# The Wolfes three-body model and its equivalent quantum dot

**Problem.** Three particles on a line move in a harmonic well and repel each other through two-body and three-body inverse-square potentials. Find the complete spectrum, the eigenfunctions and the ground state. Show that the relative motion is that of one electron in a two-dimensional parabolic dot with six barrier lines through its centre, and evaluate the levels of such a dot.

## Premises

**P1.** The particles are nonrelativistic and spinless, with equal mass $m$ and coordinates $x_1,x_2,x_3$. They are treated as distinguishable unless an exchange symmetry is stated. The Hamiltonian is

$$
H=\sum_{i=1}^{3}\left(-\frac{\hbar^2}{2m}\frac{\partial^2}{\partial x_i^2}+\frac12 m\omega^2x_i^2\right)+\frac{\hbar^2}{m}\sum_{i<j}\frac{L(L-1)}{(x_i-x_j)^2}+\frac{\hbar^2}{m}\sum_{i<j}\frac{3M(M-1)}{(x_i+x_j-2x_k)^2}. \tag{1}
$$

In the last sum $k$ is the index different from $i$ and $j$, so each interaction sum has three terms. Without the last sum, (1) is the three-particle Calogero Hamiltonian.

**P2.** The frequency $\omega$ is positive, and $L$ and $M$ are real numbers with $L>1$ and $M>1$. Both interactions are therefore repulsive. The oscillator length is $\ell=\sqrt{\hbar/m\omega}$.

**P3.** The admitted states are square-integrable functions for which the kinetic energy, proportional to $\int|\nabla\Psi|^2$, and the potential energy are separately finite. This condition fixes the behaviour at the singularities of (1).

## Step 1. Separate the centre of mass

Introduce the coordinates

$$
X=\frac{x_1+x_2+x_3}{\sqrt3},\qquad x=\frac{x_1+x_2-2x_3}{\sqrt6}=r\cos\varphi,\qquad y=\frac{x_1-x_2}{\sqrt2}=r\sin\varphi .
$$

Here $r$ is the hyperradius, $\varphi$ is the hyperangle, and $X$ is $\sqrt3$ times the centre-of-mass coordinate. The three coefficient vectors are orthonormal. The transformation thus preserves the volume element and the Laplacian, each new coordinate carries the mass $m$, and

$$
x_1^2+x_2^2+x_3^2=X^2+r^2 .
$$

The inverse of an orthogonal matrix is its transpose, which gives

$$
x_{1,2}=\frac{X}{\sqrt3}+\frac{x}{\sqrt6}\pm\frac{y}{\sqrt2},\qquad x_3=\frac{X}{\sqrt3}-\frac{2x}{\sqrt6}.
$$

Write $\varphi_p=\varphi+2\pi p/3$ for $p=0,1,2$. Substitution and the addition theorems yield

$$
\begin{aligned}
x_1-x_2&=\sqrt2\,r\sin\varphi_0, & x_1+x_2-2x_3&=\sqrt6\,r\cos\varphi_0,\\
x_2-x_3&=\sqrt2\,r\sin\varphi_1, & x_2+x_3-2x_1&=\sqrt6\,r\cos\varphi_1,\\
x_3-x_1&=\sqrt2\,r\sin\varphi_2, & x_3+x_1-2x_2&=\sqrt6\,r\cos\varphi_2 .
\end{aligned} \tag{2}
$$

None of these six combinations contains $X$. Hence $H=H_X+H_{\rm dot}$, where $H_X$ is a one-dimensional harmonic oscillator with the complete set of eigenfunctions and energies

$$
\chi_{n_1}(X)=H_{n_1}(X/\ell)\,e^{-X^2/2\ell^2},\qquad E_X=\hbar\omega\left(n_1+\tfrac12\right),\qquad n_1=0,1,2,\dots \tag{3}
$$

The $H_{n_1}$ are Hermite polynomials.

## Step 2. Identify the dot and sum the barriers

The quantity $s_p=r|\sin\varphi_p|$ is the perpendicular distance of the point $(x,y)$ from a line through the origin. The three lines of this first family lie at the angles $0$, $\pi/3$ and $2\pi/3$. Likewise $s_p'=r|\cos\varphi_p|$ is the distance from a line of a second family, at $\pi/6$, $\pi/2$ or $5\pi/6$.

By (2), the two-body denominators in (1) are $2s_p^2$ and the three-body denominators are $6s_p'^2$. The factor 3 in the three-body coupling therefore brings both families to the same form:

$$
H_{\rm dot}=-\frac{\hbar^2}{2m}\left(\partial_x^2+\partial_y^2\right)+\frac12m\omega^2r^2+\sum_{p=0}^{2}\left(\frac{C_L}{s_p^2}+\frac{C_M}{s_p'^2}\right), \tag{4}
$$

$$
C_L=\frac{\hbar^2L(L-1)}{2m},\qquad C_M=\frac{\hbar^2M(M-1)}{2m}.
$$

This is the Hamiltonian of one particle in a parabolic dot crossed by six inverse-square barrier lines, spaced by $\pi/6$ and alternating in strength between $C_L$ and $C_M$.

To carry out the sums, use $\sin\varphi_1\sin\varphi_2=\sin^2\varphi-\tfrac34$ and $\cos\varphi_1\cos\varphi_2=\cos^2\varphi-\tfrac34$. The triple-angle formulas then give

$$
\prod_{p=0}^{2}\sin\varphi_p=-\frac14\sin3\varphi,\qquad \prod_{p=0}^{2}\cos\varphi_p=\frac14\cos3\varphi . \tag{5}
$$

Take the logarithm of the modulus of each identity and apply $-d^2/d\varphi^2$. This operation turns $\ln|\sin\varphi|$ into $1/\sin^2\varphi$ and $\ln|\cos\varphi|$ into $1/\cos^2\varphi$, so

$$
\sum_{p=0}^{2}\frac1{\sin^2\varphi_p}=\frac9{\sin^23\varphi},\qquad \sum_{p=0}^{2}\frac1{\cos^2\varphi_p}=\frac9{\cos^23\varphi}.
$$

With $\rho=r/\ell$ and the Laplacian in polar coordinates, (4) becomes

$$
\frac{H_{\rm dot}}{\hbar\omega}=-\frac12\left(\partial_\rho^2+\frac1\rho\,\partial_\rho\right)+\frac{\rho^2}{2}+\frac{\Lambda}{2\rho^2}, \tag{6}
$$

$$
\Lambda=-\partial_\varphi^2+9\left[\frac{L(L-1)}{\sin^23\varphi}+\frac{M(M-1)}{\cos^23\varphi}\right]. \tag{7}
$$

The barriers have the same factor $\rho^{-2}$ as the angular kinetic energy. The operator $\Lambda$ does not contain $\rho$, so the product $\psi=R(\rho)\Phi(\varphi)$ separates the problem. Since $\Lambda$ is a positive operator by P2, we write its eigenvalue equation as $\Lambda\Phi=\lambda^2\Phi$ with $\lambda>0$.

## Step 3. Fix the boundary conditions

At a small distance $s$ from a line of the first family, the most singular terms of the Schrödinger equation are

$$
-\partial_s^2\psi+\frac{L(L-1)}{s^2}\,\psi=0 .
$$

A power $\psi\propto s^\nu$ solves this if $\nu(\nu-1)=L(L-1)$, that is, for $\nu=L$ or $\nu=1-L$. The barrier energy contains the integral $\int_0 s^{2\nu-2}\,ds$. For $L>1$ this converges with $\nu=L$ and diverges with $\nu=1-L$. Premise P3 therefore selects $\psi\propto s^L$. The same argument gives $\psi\propto s'^M$ at the second family.

More generally, finite kinetic energy makes an admitted state continuous along almost every path that crosses a barrier at right angles, and finite barrier energy then forces it to vanish on the barrier. Cutting the state off at the barrier lines thus produces admitted states again, and their energies add. The six lines divide the plane into twelve independent wedges of opening angle $\pi/6$.

The potential in (7) is even in $\varphi$ and has period $\pi/3$. Every wedge is consequently a rotated or reflected copy of

$$
0<\varphi<\pi/6,
$$

and it suffices to solve the problem there.

## Step 4. Solve the angular equation

Put $\theta=3\varphi$, so that $0<\theta<\pi/2$. The equation $\Lambda\Phi=\lambda^2\Phi$ becomes the trigonometric Pöschl–Teller problem

$$
-\frac{d^2\Phi}{d\theta^2}+\left[\frac{L(L-1)}{\sin^2\theta}+\frac{M(M-1)}{\cos^2\theta}\right]\Phi=\frac{\lambda^2}{9}\,\Phi . \tag{8}
$$

The function $\Phi_0=\sin^L\theta\,\cos^M\theta$ has the behaviour required by Step 3 at both ends. Its logarithmic derivative is $L\cot\theta-M\tan\theta$, and therefore

$$
\begin{aligned}
\frac1{\Phi_0}\frac{d^2\Phi_0}{d\theta^2}&=(L\cot\theta-M\tan\theta)^2-\frac{L}{\sin^2\theta}-\frac{M}{\cos^2\theta}\\
&=\frac{L(L-1)}{\sin^2\theta}+\frac{M(M-1)}{\cos^2\theta}-(L+M)^2 .
\end{aligned}
$$

On substituting $\Phi=\Phi_0f$ in (8), the inverse-square terms cancel and leave

$$
\frac{d^2f}{d\theta^2}+2(L\cot\theta-M\tan\theta)\frac{df}{d\theta}+\left[\frac{\lambda^2}{9}-(L+M)^2\right]f=0 .
$$

Now change to $z=\cos2\theta=\cos6\varphi$, which covers $-1<z<1$ once across the wedge. The derivatives transform as

$$
\frac{d}{d\theta}=-2\sin2\theta\,\frac{d}{dz},\qquad \frac{d^2}{d\theta^2}=4(1-z^2)\frac{d^2}{dz^2}-4z\frac{d}{dz}.
$$

Use $\cot\theta\sin2\theta=1+z$ and $\tan\theta\sin2\theta=1-z$, and divide by 4:

$$
(1-z^2)\frac{d^2f}{dz^2}+\left[M-L-(L+M+1)z\right]\frac{df}{dz}+\frac14\left[\frac{\lambda^2}{9}-(L+M)^2\right]f=0 . \tag{9}
$$

The Jacobi polynomial $P_n^{(a,b)}(z)$ satisfies

$$
(1-z^2)P''+\left[b-a-(a+b+2)z\right]P'+n(n+a+b+1)P=0 .
$$

The first-derivative terms agree for $a=L-\tfrac12$ and $b=M-\tfrac12$. With the degree called $n_3$, the last terms agree if

$$
\frac{\lambda^2}{9}=(L+M)^2+4n_3(n_3+L+M)=(L+M+2n_3)^2 .
$$

The angular eigenvalues and eigenfunctions are thus given by

$$
\lambda=3(L+M)+6n_3,\qquad n_3=0,1,2,\dots, \tag{10}
$$

$$
\Phi_{n_3}(\varphi)=|\sin3\varphi|^L\,|\cos3\varphi|^M\,P_{n_3}^{(L-1/2,\;M-1/2)}(\cos6\varphi). \tag{11}
$$

The moduli make (11) valid in each of the twelve wedges.

It remains to show that no eigenvalue has been missed. From $\sin^2\theta=(1-z)/2$, $\cos^2\theta=(1+z)/2$ and $|d\varphi|=dz/(6\sqrt{1-z^2})$ we obtain

$$
\Phi_0^2\,|d\varphi|=\frac{(1-z)^{L-1/2}(1+z)^{M-1/2}}{6\cdot2^{L+M}}\,dz .
$$

This is the Jacobi weight, for which the polynomials form a complete orthogonal set because $a,b>-1$. An eigenfunction with any further eigenvalue would be orthogonal to all the functions (11) and would therefore vanish. The standard Jacobi norm also gives

$$
A_{n_3}=\int_0^{\pi/6}\Phi_{n_3}^2\,d\varphi=\frac{\Gamma(n_3+L+\frac12)\,\Gamma(n_3+M+\frac12)}{6\,(2n_3+L+M)\,n_3!\;\Gamma(n_3+L+M)} . \tag{12}
$$

## Step 5. Solve the radial equation

Write $E_{\rm dot}=\hbar\omega\,\varepsilon$ and replace $\Lambda$ by $\lambda^2$ in (6):

$$
-\frac12\left(R''+\frac{R'}{\rho}-\frac{\lambda^2}{\rho^2}R\right)+\frac{\rho^2}{2}R=\varepsilon R . \tag{13}
$$

Near the origin the solutions behave as $\rho^{\pm\lambda}$. By (10) and P2 we have $\lambda>6$, so $\rho^{-\lambda}$ is not square-integrable with the measure $\rho\,d\rho$ and is discarded.

The function $\rho^\lambda e^{-\rho^2/2}$ has the logarithmic derivative $\lambda/\rho-\rho$ and solves (13) with $\varepsilon=\lambda+1$. Substituting $R=\rho^\lambda e^{-\rho^2/2}g$ therefore gives

$$
\frac{d^2g}{d\rho^2}+\left(\frac{2\lambda+1}{\rho}-2\rho\right)\frac{dg}{d\rho}+2(\varepsilon-\lambda-1)\,g=0 .
$$

For $t=\rho^2$ the derivatives are $d/d\rho=2\rho\,d/dt$ and $d^2/d\rho^2=4t\,d^2/dt^2+2\,d/dt$. After division by 4,

$$
t\frac{d^2g}{dt^2}+(\lambda+1-t)\frac{dg}{dt}+\frac{\varepsilon-\lambda-1}{2}\,g=0 .
$$

This is the associated Laguerre equation. It has the polynomial solution $\mathcal L_{n_2}^{(\lambda)}(t)$ when the coefficient of $g$ equals a non-negative integer $n_2$. Hence

$$
\varepsilon=\lambda+1+2n_2,\qquad R_{n_2\lambda}(\rho)=\rho^\lambda e^{-\rho^2/2}\,\mathcal L_{n_2}^{(\lambda)}(\rho^2),\qquad n_2=0,1,2,\dots \tag{14}
$$

The measure $\rho^{2\lambda}e^{-\rho^2}\rho\,d\rho$ equals $\tfrac12t^\lambda e^{-t}dt$, which is half the Laguerre weight. The Laguerre polynomials are complete for this weight, so (14) contains the whole radial spectrum for each $\lambda$. The norm is

$$
B_{n_2\lambda}=\int_0^\infty R_{n_2\lambda}^2\,\rho\,d\rho=\frac{\Gamma(n_2+\lambda+1)}{2\,n_2!}. \tag{15}
$$

## Step 6. Assemble the spectrum and the ground state

Equations (10) and (14) give the levels of the dot and its states, normalised in one wedge:

$$
E_{\rm dot}=\hbar\omega\left[1+3(L+M)+2n_2+6n_3\right],\qquad \psi_{n_2n_3}=\frac{R_{n_2\lambda}(r/\ell)\,\Phi_{n_3}(\varphi)}{\ell\sqrt{A_{n_3}B_{n_2\lambda}}}. \tag{16}
$$

Adding the centre-of-mass energy (3) gives the three-body spectrum

$$
\boxed{E=\hbar\omega\left[\tfrac32+3(L+M)+n_1+2n_2+6n_3\right],\qquad n_1,n_2,n_3=0,1,2,\dots} \tag{17}
$$

The eigenfunctions are $\Psi=\chi_{n_1}\psi_{n_2n_3}$. They satisfy P3, and they are complete in each wedge because each of the three factors runs through a complete set. Thus (17) is the entire spectrum under P1–P3. The couplings enter through the common shift $3(L+M)\hbar\omega$, so the excitation energies are independent of $L$ and $M$.

The lowest energy, $\hbar\omega[\tfrac32+3(L+M)]$, belongs to $n_1=n_2=n_3=0$. All three polynomials are then constants, and

$$
\Psi_0\propto\left(r^3|\sin3\varphi|\right)^L\left(r^3|\cos3\varphi|\right)^Me^{-(X^2+r^2)/2\ell^2}.
$$

To return to the particle coordinates, multiply the relations (2) and use (5):

$$
\prod_{i<j}|x_i-x_j|=\frac{r^3|\sin3\varphi|}{\sqrt2},\qquad \prod_{i<j}|x_i+x_j-2x_k|=\frac{3\sqrt6}{2}\,r^3|\cos3\varphi| .
$$

The constants can be absorbed in the normalisation, with the result

$$
\boxed{\Psi_0\propto\prod_{i<j}|x_i-x_j|^L\;\prod_{i<j}|x_i+x_j-2x_k|^M\;\exp\left(-\frac{m\omega}{2\hbar}\sum_{i=1}^{3}x_i^2\right)} \tag{18}
$$

Restricted to one wedge, (18) is the ground state of that wedge. Taken over all space, it is the combination of the twelve wedge ground states with equal amplitudes.

## Step 7. Count the states

For distinguishable particles each triple $(n_1,n_2,n_3)$ occurs once per wedge, and so twelve times. The two-body barriers separate the six orderings of the particles. A three-body barrier splits each ordering into two wedges, at the configurations where the middle particle lies halfway between the outer two. A totally symmetric or totally antisymmetric function is fixed by its values in one ordering. Each triple therefore occurs twice for spinless bosons and twice for spinless fermions, with the same energies (17).

The single electron of the dot has no exchange condition, and all twelve wedges count. Its energy (16) depends on the quantum numbers through $K=n_2+3n_3$:

$$
E_{\rm dot}=\hbar\omega\left[1+3(L+M)\right]+2\hbar\omega K .
$$

For given $K$, the number $n_3$ runs from 0 to $\lfloor K/3\rfloor$, and each value fixes $n_2$. The orbital degeneracy is

$$
D_K=12\left(\lfloor K/3\rfloor+1\right). \tag{19}
$$

## Step 8. Check the ground state of the dot

Let $\lambda_0=3(L+M)$. The ground-state density is proportional to $\rho^{2\lambda_0}e^{-\rho^2}\sin^{2L}\theta\,\cos^{2M}\theta$. Setting its logarithmic derivatives with respect to $\rho$ and $\theta$ to zero locates the maximum:

$$
r_*=\ell\sqrt{\lambda_0},\qquad \varphi_*=\frac13\arctan\sqrt{L/M}. \tag{20}
$$

The averages needed for the energy are ratios of the integrals (15) and (12) at $n_2=n_3=0$, with $\lambda_0$, $L$ or $M$ shifted by one:

$$
\langle\rho^2\rangle=\lambda_0+1,\quad \langle\rho^{-2}\rangle=\frac1{\lambda_0},\quad \left\langle\frac1{\sin^2\theta}\right\rangle=\frac{L+M}{L-\frac12},\quad \left\langle\frac1{\cos^2\theta}\right\rangle=\frac{L+M}{M-\frac12}.
$$

Inserting them in (6) and (7) gives the mean confinement and barrier energies

$$
V_{\rm c}=\frac{\hbar\omega}{2}(\lambda_0+1),\qquad V_{\rm b}=3\hbar\omega\left[\frac{L(L-1)}{2L-1}+\frac{M(M-1)}{2M-1}\right]. \tag{21}
$$

The mean kinetic energy follows from the squared gradient of the state:

$$
\begin{aligned}
T&=\frac{\hbar\omega}{2}\left[\left\langle\left(\frac{\lambda_0}{\rho}-\rho\right)^2\right\rangle+9\langle\rho^{-2}\rangle\left\langle(L\cot\theta-M\tan\theta)^2\right\rangle\right]\\
&=\frac{\hbar\omega}{2}\left[1+\frac{3L}{2L-1}+\frac{3M}{2M-1}\right].
\end{aligned} \tag{22}
$$

In $T+V_{\rm b}$ the terms containing $L$ combine to $3\hbar\omega L(L-\tfrac12)/(2L-1)=\tfrac32L\hbar\omega$, and those containing $M$ combine in the same way. Hence $T+V_{\rm b}=V_{\rm c}$, and the total is $\hbar\omega(\lambda_0+1)$, in agreement with (16).

## Numerical illustration

Consider a model semiconductor dot in which one electron moves in a plane according to (4), with $m$ its effective mass. Spin is not counted. The assumed parameters are an effective mass of 0.07 electron masses, a confinement energy $\hbar\omega$ of 3 meV, and the barrier exponents $L$ = 2 and $M$ = 3. All values below belong to this model.

The oscillator length is $\ell$ = 19.0 nm. The barrier strengths in (4) are $C_L$ = 1.09 eV nm² and $C_M$ = 3.27 eV nm², and the lowest value of $\lambda$ is $\lambda_0$ = 15. The dot has no coordinate $X$, so its levels follow from (16) and their degeneracies from (19).

| $K$ | $(n_2,n_3)$ | $E_{\rm dot}$ (meV) | $D_K$ |
|---|---|---|---|
| 0 | (0, 0) | 48.0 | 12 |
| 1 | (1, 0) | 54.0 | 12 |
| 2 | (2, 0) | 60.0 | 12 |
| 3 | (3, 0), (0, 1) | 66.0 | 24 |

The levels are spaced by $2\hbar\omega$ = 6.0 meV. The first angular excitation costs $6\hbar\omega$ = 18.0 meV and coincides with the third radial excitation, which doubles the degeneracy at $K=3$.

By (20), the ground-state density in the first wedge peaks at $r_*$ = 73.8 nm and $\varphi_*$ = 13.1°. This angle is smaller than that of the bisector, $\pi/12$, so the peak is displaced towards the weaker barrier. The root-mean-square radius is $\ell\sqrt{\lambda_0+1}$ = 76.2 nm.

The hyperangle $\varphi$ runs across the first wedge in the plot, which shows the normalised angular densities $\Phi_{n_3}^2/A_{n_3}$ from (11) and (12) for $n_3=0,1,2$ at $L$ = 2 and $M$ = 3. Each density has $n_3$ nodes inside the wedge and vanishes as $s^{2L}$ at the weaker barrier, $\varphi=0$, and as $s'^{2M}$ at the stronger one, $\varphi=\pi/6$. The stronger barrier empties a wider range of angles, and the ground-state maximum at $\varphi_*$ lies to the left of the bisector.

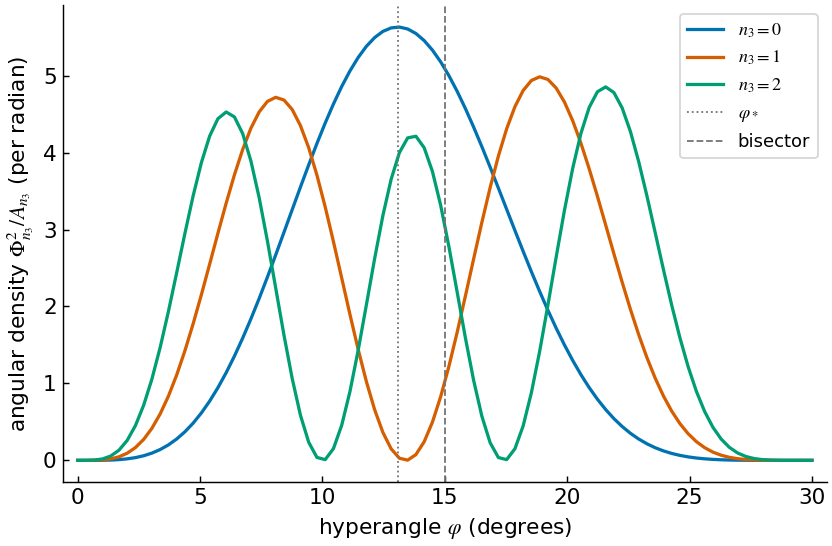

By (21) and (22), the ground-state energy consists of 24.0 meV of confinement energy, 16.8 meV of barrier energy and 7.2 meV of kinetic energy. These add up to **48.0 meV**, which lies $3(L+M)\hbar\omega$ = 45.0 meV above the ground level $\hbar\omega$ of the same dot without barriers.